Kohn–Sham equations and total energy of a crystal in momentum space

1. Conventions and premises

We use Hartree atomic units (ħ = mₑ = e = 4πε₀ = 1), so lengths are in bohr and energies in hartree. The crystal is infinite, with lattice vectors R, reciprocal vectors G and primitive cell volume Ω. Each cell holds one fixed ion of charge Z, located at R, and N valence electrons without spin polarisation. Energies are per cell. The crystal is neutral, N = Z; the two symbols are kept apart until a step uses this condition.

A periodic function F has the series

F(r) = Σ_G F(G) e^(iG·r),   F(G) = (1/Ω) ∫_cell F(r) e^(−iG·r) d³r.

For real functions F(G)* = F(−G), and Parseval's theorem reads ∫_cell F₁F₂ d³r = Ω Σ_G F₁(G)* F₂(G). A function h attached to a single ion has the transform h̃(q) = ∫ h(r) e^(−iq·r) d³r, taken over all space. Since e^(iG·R) = 1, the cell integrals of the shifted copies of an integrable h join into one integral over all space:

Σ_R h(r − R) has the Fourier coefficients h̃(G)/Ω.   (1)

The ions repel one another as point charges. Each acts on the electrons through a local, spherical pseudopotential

v_ps(r) = −Z/r + w(r),   α = ∫ [v_ps(r) + Z/r] d³r = w̃(0),   (2)

where w is absolutely integrable. For q ≠ 0 we write ṽ_ps(q) = −4πZ/q² + w̃(q).

The orbitals have Bloch form. The label i stands for a band and a wave vector k:

ψ_i(r) = Ω^(−1/2) Σ_G c_i(G) e^(i(k+G)·r),   Σ_G |c_i(G)|² = 1.   (3)

Orbitals of the same k are orthogonal. Each occupied orbital has a fixed weight f_i > 0, which includes spin and its share of the Brillouin zone, and Σ_i f_i = N. Inserting (3) into the density n = Σ_i f_i |ψ_i|² and into the kinetic energy gives

n(G) = (1/Ω) Σ_i f_i Σ_G′ c_i(G′)* c_i(G′ + G),   (4)

T_s = ½ Σ_i f_i Σ_G |k + G|² |c_i(G)|².   (5)

The G = 0 coefficient of the density is therefore N/Ω. We assume that Σ_G |n(G)| converges. The exchange-correlation energy E_xc is a given differentiable functional of n, with a periodic derivative v_xc(r).

2. The result

The coefficients of each orbital obey

½|k + G|² c(G) + Σ_G′ v_s(G − G′) c(G′) = ε c(G),   (6)

v_s(G) = ṽ_ps(G)/Ω + 4πn(G)/G² + v_xc(G)   for G ≠ 0.   (7)

The G = 0 coefficient of v_s shifts all eigenvalues equally and leaves the eigenvectors unchanged. We fix the zero of ε by setting it equal to the cell average of v_xc.

The total energy, in the Ihm–Zunger–Cohen form, is

E = T_s + E_ei + E_H + E_xc + E_Ew + Nα/Ω,   (8)

with the electron–ion and Hartree sums

E_ei = Σ_(G≠0) n(G)* ṽ_ps(G),   E_H = 2πΩ Σ_(G≠0) |n(G)|²/G²,

and the Ewald energy

E_Ew = (Z²/2) Σ_(R≠0) erfc(ηR)/R + (2πZ²/Ω) Σ_(G≠0) e^(−G²/(4η²))/G² − Z²η/√π − πZ²/(2Ωη²).   (9)

Here η is any positive inverse length. For w = 0 and a uniform density, E_ei, E_H and α vanish, so E_Ew is the electrostatic energy of point ions in a uniform neutralising background.

3. First derivation: screen the interaction, project, take the limit

Step 1. Make every term finite. Replace 1/r by u(r) = e^(−μr)/r, with μ > 0, in the Hartree term, in the tail −Z/r of (2) and in the ion–ion repulsion. Leave w and E_xc as they are. Integration over angles gives

ũ(q) = (4π/q) ∫₀^∞ e^(−μr) sin(qr) dr = 4π/(q² + μ²),

which is finite at q = 0.

Step 2. Find the potential. The Hartree potential is the convolution of n with u, and the ionic potential is a lattice sum of the type (1). Their coefficients are

v_H(G) = 4πn(G)/(G² + μ²),   v_ion(G) = [w̃(G) − 4πZ/(G² + μ²)]/Ω.   (10)

For G ≠ 0, adding v_xc(G) and letting μ → 0 gives (7). At G = 0 the two coefficients add to 4π(N − Z)/(Ωμ²) + α/Ω. In the neutral crystal this equals α/Ω for every μ, a constant that our choice of the zero of ε removes.

Step 3. Project the differential equation. The Kohn–Sham equation in real space is

[−½∇² + v_s(r)] ψ(r) = ε ψ(r).

The potential is periodic, so by Bloch's theorem the solutions can be chosen in the form (3). The kinetic operator multiplies the plane wave k + G′ by ½|k + G′|². The component K of the potential turns that wave into the wave k + G′ + K, with amplitude v_s(K). Multiply the equation by e^(−i(k+G)·r) and integrate over the cell. Orthogonality of the plane waves selects G′ = G in the kinetic term and K = G − G′ in the potential term, which gives (6).

Step 4. Separate G = 0 in the electronic energies. By Parseval's theorem and (10),

½ ∫_cell n v_H d³r = 2πN²/(Ωμ²) + 2πΩ Σ_(G≠0) |n(G)|²/(G² + μ²),   (11)

∫_cell n v_ion d³r = −4πNZ/(Ωμ²) + Nα/Ω + Σ_(G≠0) n(G)* [w̃(G) − 4πZ/(G² + μ²)].   (12)

Because 1/(G² + μ²) ≤ 1/G², w̃ is bounded and Σ|n(G)| converges, the limit μ → 0 can be taken term by term in both sums. They tend to E_H and E_ei.

Step 5. Extract the divergence of the ion–ion energy, E_ii = (Z²/2) Σ_(R≠0) u(R). Use the integral

e^(−μr)/r = (2/√π) ∫₀^∞ exp(−r²t² − μ²/(4t²)) dt,

and split it at t = η. Call the part with t > η S(r), and the part with t < η L(r). The Gaussian e^(−r²t²) has the transform (π^(3/2)/t³) e^(−q²/(4t²)), so

L̃(q) = 2π ∫₀^η t⁻³ exp(−(q² + μ²)/(4t²)) dt = 4π exp(−(q² + μ²)/(4η²))/(q² + μ²).

Summing the Fourier series (1) at r = 0 gives Σ_R L(R) = (1/Ω) Σ_G L̃(G). This sum includes R = 0, which E_ii omits. Hence

E_ii = (Z²/2) [Σ_(R≠0) S(R) + (1/Ω) Σ_(G≠0) L̃(G) − L(0) + L̃(0)/Ω].

As μ → 0, S(R) tends to erfc(ηR)/R and L(0) tends to 2η/√π. Every term of the two sums is bounded by its value at μ = 0, so the first three pieces tend to the first three terms of (9). The last piece is

(2πZ²/Ω) e^(−μ²/(4η²))/μ² = 2πZ²/(Ωμ²) − πZ²/(2Ωη²) + O(μ²).

Its finite part is the fourth term of (9). Thus

E_ii = 2πZ²/(Ωμ²) + E_Ew + terms that vanish as μ → 0.   (13)

Neither E_ii nor the divergent term contains η, so E_Ew is independent of η.

Step 6. Add the pieces. The divergent terms of (11), (12) and (13) form a square:

(2π/(Ωμ²)) (N² − 2NZ + Z²) = 2π(N − Z)²/(Ωμ²).

The energy per cell therefore has a finite limit if and only if N = Z. What then remains of the three electrostatic energies is E_H + E_ei + E_Ew + Nα/Ω. Adding T_s and E_xc gives (8).

4. Second derivation: group neutral charges, then vary the energy

Step 1. Build a neutral charge distribution. Keep the unscreened interaction 1/r, and represent each ion by a Gaussian cloud of total charge Z:

g(r) = Z (2η²/π)^(3/2) e^(−2η²r²),   g̃(q) = Z e^(−q²/(8η²)).

By Gauss's law one cloud produces the electrostatic potential Z erf(√2 ηr)/r. Two clouds a distance R apart have the interaction energy

(2π)⁻³ ∫ (4π/q²) g̃(q)² e^(iq·R) d³q = (2Z²/π) ∫₀^∞ e^(−q²/(4η²)) [sin(qR)/(qR)] dq = Z² erf(ηR)/R.

Half of the limit of this expression as R → 0 is the self-energy of one cloud, Z²η/√π.

Counting electron charge as positive, define ρ(r) = n(r) − Σ_R g(r − R). By (1),

ρ(G) = n(G) − g̃(G)/Ω,

and the G = 0 coefficient is (N − Z)/Ω.

Step 2. Solve Poisson's equation. For a periodic potential φ, the equation ∇²φ = −4πρ becomes G²φ(G) = 4πρ(G). Its G = 0 component can be satisfied if and only if N = Z, and it leaves the average of φ free. That average drops out of the energy of the neutral distribution:

U = ½ ∫_cell ρφ d³r = 2πΩ Σ_(G≠0) |ρ(G)|²/G².

Expand the square. The terms G and −G pair up to make the cross term real, so

U = E_H − Σ_(G≠0) n(G)* 4πg̃(G)/G² + (2πZ²/Ω) Σ_(G≠0) e^(−G²/(4η²))/G².   (14)

Step 3. Restore the true ions. The crystal differs from the system of electrons and clouds in three ways, and each difference is finite per cell.

(a) U includes the self-energy of one cloud per cell, which is no interaction between different particles. Subtract Z²η/√π.

(b) Two point ions repel with Z²/R, and two clouds with Z² erf(ηR)/R. Add the difference for all pairs, which is (Z²/2) Σ_(R≠0) erfc(ηR)/R per cell.

(c) An electron has the potential energy v_ps(r) near an ion and −Z erf(√2 ηr)/r near a cloud. The difference is the integrable function

d(r) = w(r) − Z erfc(√2 ηr)/r.

By (1) and Parseval's theorem it adds Σ_G n(G)* d̃(G) to the energy. For G ≠ 0,

d̃(G) = w̃(G) − (4πZ/G²)(1 − e^(−G²/(8η²))) = ṽ_ps(G) + 4πg̃(G)/G².   (15)

At G = 0, the integral ∫₀^∞ x erfc(x) dx = 1/4 gives

d̃(0) = α − 4πZ ∫₀^∞ r erfc(√2 ηr) dr = α − πZ/(2η²).   (16)

Step 4. Collect the terms. The part of (15) that contains g̃ cancels the cross term of (14), and the other part gives E_ei. The G = 0 contribution is

(N/Ω) d̃(0) = Nα/Ω − πNZ/(2Ωη²).

With N = Z its second term is the fourth term of (9). Correction (b), the last sum of (14) and correction (a) are the first three terms of (9). The electrostatic energy is therefore E_H + E_ei + E_Ew + Nα/Ω, and adding T_s and E_xc gives (8).

Step 5. Differentiate with respect to the coefficients. The terms E_Ew and Nα/Ω are constants at fixed N and lattice. The sum W = E_ei + E_H + E_xc depends on the coefficients through the n(G). Write n(G)* = n(−G), and note that each product n(G)n(−G) occurs twice in E_H. For the exchange-correlation part, Parseval's theorem gives δE_xc = Ω Σ_G v_xc(G) δn(−G). Then

∂W/∂n(−G) = ṽ_ps(G) + 4πΩ n(G)/G² + Ω v_xc(G)   for G ≠ 0.

This is Ω v_s(G), with v_s as in (7). At G = 0 the derivative is Ω times the average of v_xc, in agreement with our zero of ε. From (4),

∂n(−K)/∂c_i(G)* = (f_i/Ω) c_i(G − K).

The chain rule, with G′ = G − K, and the derivative of (5) give

∂E/∂c_i(G)* = f_i [½|k + G|² c_i(G) + Σ_G′ v_s(G − G′) c_i(G′)] = f_i (Hc_i)(G).

The last equality defines the matrix H. It is Hermitian because v_s(−G) = v_s(G)*.

Step 6. Impose orthonormality. At each k introduce a Hermitian matrix Λ of Lagrange multipliers. The energy is stationary when

f_i Hc_i = Σ_j Λ_ji c_j.

Taking the scalar product with c_j gives Λ_ji = f_i H_ji, where H_ji = c_j†Hc_i. Since Λ and H are both Hermitian, (f_i − f_j) H_ji = 0, so H does not couple orbitals of different weight. Among orbitals of equal weight, a unitary rotation diagonalises H and changes neither n nor T_s. After this rotation Hc_i = ε_i c_i with ε_i = Λ_ii/f_i, which is (6).

5. What each route assumes

Both routes use the premises of section 1: fixed point ions on a lattice, a local pseudopotential with integrable w, a periodic density with summable coefficients, a differentiable E_xc, and neutrality.

The first route takes the real-space Kohn–Sham equation and Bloch's theorem as given, and it expands in the complete set of plane waves. It defines the electrostatic energy by an order of limits: the crystal is infinite first, and μ goes to zero afterwards. The same μ enters all three interactions, which is what produces the square (N − Z)². Neutrality is the condition for the limit to exist. The term −πZ²/(2Ωη²) comes from the ion–ion sum.

The second route uses no screening and no differential equation for the orbitals. It defines the electrostatic energy as that of the periodic solution of Poisson's equation, plus the differences between ions and clouds. Periodicity of φ is a boundary condition, and it means that the cell average of the electric field is zero. Neutrality is the condition for such a solution to exist. The clouds may overlap, since corrections (b) and (c) hold at every distance. The term −πZ²/(2Ωη²) comes from the electron–ion correction.

The second route also assumes that the orbitals make E stationary within the form (3), but it does not use completeness. Equation (6) therefore holds for any fixed finite set of plane waves at each k, with G and G′ restricted to that set. Enlarging the set at fixed weights cannot raise the minimum of E, because the earlier coefficients remain admissible.

The two routes give the same energy, so the limit of vanishing screening is equivalent to the boundary condition of zero average field.

6. The energy in terms of eigenvalues

Multiply (6) by f_i c_i(G)* and sum over G and i. With (4), (5) and (7),

Σ_i f_i ε_i = T_s + E_ei + 2E_H + ∫_cell n v_xc d³r.

Eliminating T_s + E_ei from (8) gives

E = Σ_i f_i ε_i − E_H − ∫_cell n v_xc d³r + E_xc + E_Ew + Nα/Ω.   (17)

If the constant α/Ω is kept in v_s instead, every eigenvalue rises by α/Ω. The eigenvalue sum then contains Nα/Ω, and the last term of (17) has to be dropped.

7. A model wiring metal with an empty core

Take a face-centred cubic metal with assumed ionic charge Z = 3, assumed cube edge a = 7.6 bohr and an Ashcroft empty core of assumed radius r_c = 1.1 bohr. All numbers below belong to this model. The cell volume is Ω = a³/4 = 109.7 bohr³.

The empty-core potential is zero for r < r_c and −Z/r outside. Thus w = Z/r inside the core and w = 0 outside, and

w̃(q) = (4πZ/q) ∫₀^r_c sin(qr) dr = 4πZ [1 − cos(qr_c)]/q²,

ṽ_ps(q) = −4πZ cos(qr_c)/q²,   α = 2πZr_c².

This gives α = 22.81 hartree bohr³ and Nα/Ω = 0.6235 hartree.

The four terms of (9), summed over the first ten shells of R and of G, are listed in hartree for η = 0.3 bohr⁻¹ and then for η = 0.5 bohr⁻¹:

Sum over R:   0.23259   and   0.00145
Sum over G:   0.00732   and   0.33796
−Z²η/√π:   -1.52331   and   -2.53885
−πZ²/(2Ωη²):   -1.43133   and   -0.51528
Total E_Ew:   -2.71472   and   -2.71472

The totals agree, as step 5 of the first derivation requires. If η is chosen proportional to 1/a, every term of (9) scales as 1/a. Hence E_Ew = −MZ²/a, with M = 2.2924 for this lattice.

For E_xc assume local exchange without correlation, E_xc = −(3/4)(3/π)^(1/3) ∫_cell n^(4/3) d³r. For a uniform input density the Hartree and exchange parts of (7) vanish, leaving v_s(G) = ṽ_ps(G)/Ω. At G = (2π/a)(2, 0, 0) this is 0.0308 hartree. At k = G/2 the waves k and k − G have equal kinetic energy. Restricted to these two waves, (6) is a two-level problem whose eigenvalues are split by 2|v_s(G)| = 1.68 eV.

To evaluate (8), take a trial state of single plane waves filling a sphere of radius k_F = (3π²N/Ω)^(1/3). Its density is uniform, so E_ei = E_H = 0. The kinetic energy is T_s = (3/10)Nk_F² = 0.7817 hartree, and the exchange energy is E_xc = −3Nk_F/(4π) = -0.6675 hartree. With E_Ew and Nα/Ω the total is -1.9770 hartree per cell.

At fixed Z and r_c, the energy of this trial state depends on the cube edge as

E(a) = A/a² − B/a + C/a³,

A = (3/10) Z (12π²Z)^(2/3),   B = (3Z/(4π)) (12π²Z)^(1/3) + MZ²,   C = 4Zα.

The term C/a³ is Nα/Ω. Setting dE/da = 0 gives a quadratic equation for a, whose positive root puts the minimum at

a = [A + √(A² + 3BC)]/B = 7.67 bohr.

Discarding Nα/Ω together with the divergent G = 0 terms would set C = 0 and move the minimum to twice A/B, that is, to a = 3.51 bohr. The term Nα/Ω leaves the orbitals at fixed volume unchanged, but through its dependence on Ω it enters the lattice constant that minimises the energy.

The energy per cell E(a) of the trial state is plotted against the cube edge on a logarithmic axis, with and without Nα/Ω, for Z = 3 and r_c = 1.1 bohr. The two curves approach each other at large a, where their difference C/a³ dies away. Under compression this repulsive term grows faster than the kinetic energy A/a², and it holds the minimum at 7.67 bohr instead of 3.51 bohr.

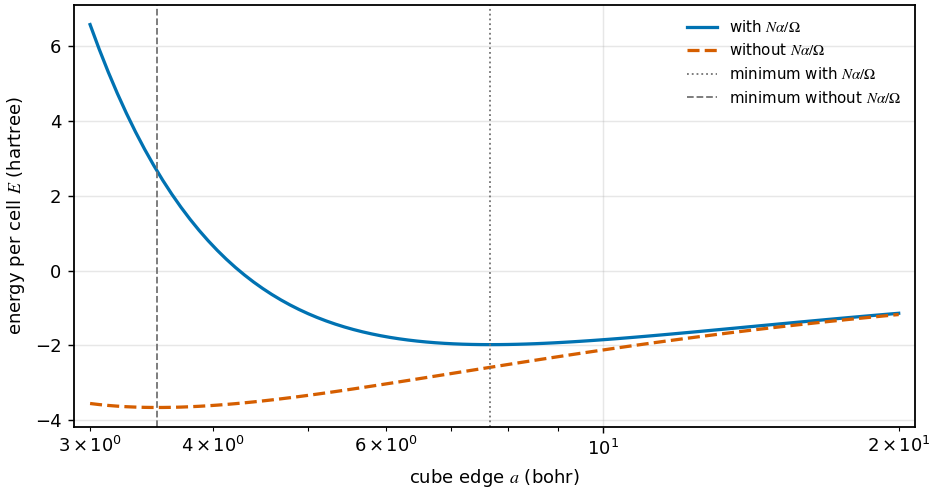

